Toss a coin $N$ times, with probability $p$ of heads. The third cumulant of the number of heads, which is its third central moment and measures the lopsidedness of the distribution, is $N\,p(1-p)(1-2p)$. Exchange heads and tails, and it changes sign.

A cold, voltage-biased contact with one channel and one spin direction counts electrons by the same law when the time is long and the electrons do not interact. Heads is transmission, with probability $T$, and tails is reflection. Now warm the leads to $k\Theta = 0.1$ meV, keeping $T$ the same at every energy. How much of the coin survives?

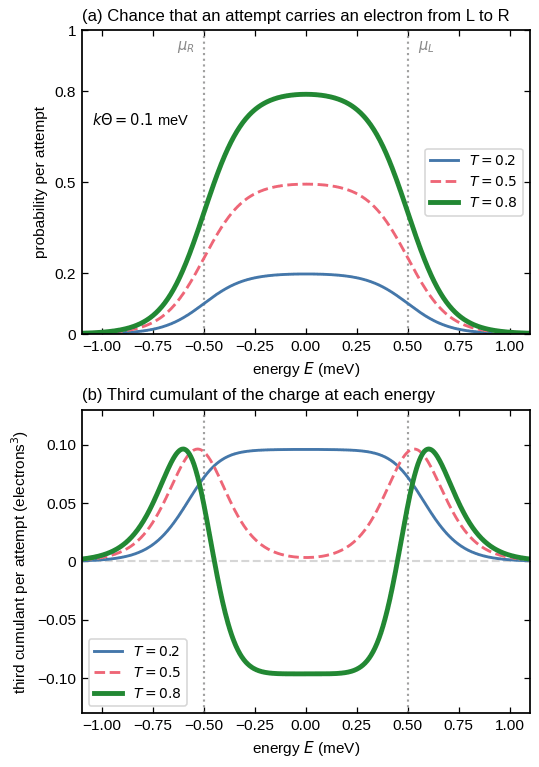

**One coin becomes many.** Start with panel (a). In the cold contact, each curve would be a rectangle of height $T$ standing between the dotted lines, the chemical potentials of the two leads. Every attempt would use the same coin. Warmth rounds the corners, so the probability $p(E)$ of a transfer from L to R now sweeps through all values from nearly zero up to about $T$. The scatterer has not changed. Near $\mu_L$ an attempt may fail because no electron arrives from L; near $\mu_R$ it may fail because R also sends one in, and then exclusion allows no net transfer.

**The coin's law survives at each energy.** Transfers from R to L are rarer than those from L to R by $e^{-10}$, so each energy still has practically two outcomes. Panel (b) is therefore panel (a) passed through the cubic $p(1-p)(1-2p)$.

You can test this on the thick green curve. The cubic vanishes at $p=1/2$. Find where the green curve in (b) crosses zero, just inside the dotted lines, then go straight up to (a) and read the green curve there.

The shoulders follow from the same rule. The cubic has its maximum at $p=(3-\sqrt3)/6\approx0.21$. The green and dashed curves in (a) both pass through this value on their way up, so in (b) they peak at the same height, though at different energies. The blue curve levels off just short of it and gives a plateau without shoulders.

**The sum over energies is no longer a coin's.** The total third cumulant is the area under a curve in (b), multiplied by $t/h$, where $t$ is the counting time and $h$ is Planck's constant. Take $T=0.5$. A cold contact behaves as a fair coin, and its leading third cumulant is zero. The warm one has two positive humps, each roughly 0.35 meV wide at half height. Multiply that width by the peak height you read from the axis, count both humps, and the area comes to about 0.07 electrons³ meV. All of it comes from the softened edges.

For edges that are narrow compared with the bias $V=\mu_L-\mu_R$, integrating the cubic over the rounded steps gives

$$\text{area}\approx T(1-T)(1-2T)\,V+6T^2(1-T)\,k\Theta .$$

The first term is the cold coin; the second belongs to the edges. At $T=0.5$ the second term alone gives 0.075 electrons³ meV, close to the estimate by eye.

**The heads–tails symmetry goes.** Compare blue with green, whose transmissions add up to one. In the middle of (b) they are still almost mirror images, as the coin demands. At the edges both are positive outside the dotted lines, and the green shoulders work against the green trough. With $V=1$ meV, the areas are:

| $T$ | cold coin | edges | sum (electrons³ meV) |
|---|---:|---:|---:|
| 0.2 | +0.096 | +0.019 | +0.115 |
| 0.8 | −0.096 | +0.077 | −0.019 |

A thermal energy of one tenth of the bias raises one total by a fifth and removes four fifths of the other.

The reason lies in what "tails" means. In the cold window, every attempt without a transfer is a reflection, so exchanging $T$ and $1-T$ merely exchanges the names of the two outcomes. At a warm edge, "no transfer" also includes missing electrons and attempts blocked by exclusion. Changing the scatterer from $T$ to $1-T$ does not turn those into transfers. However transparent the contact, its outer edges contain attempts that rarely succeed, and rare successes always skew the count towards positive values.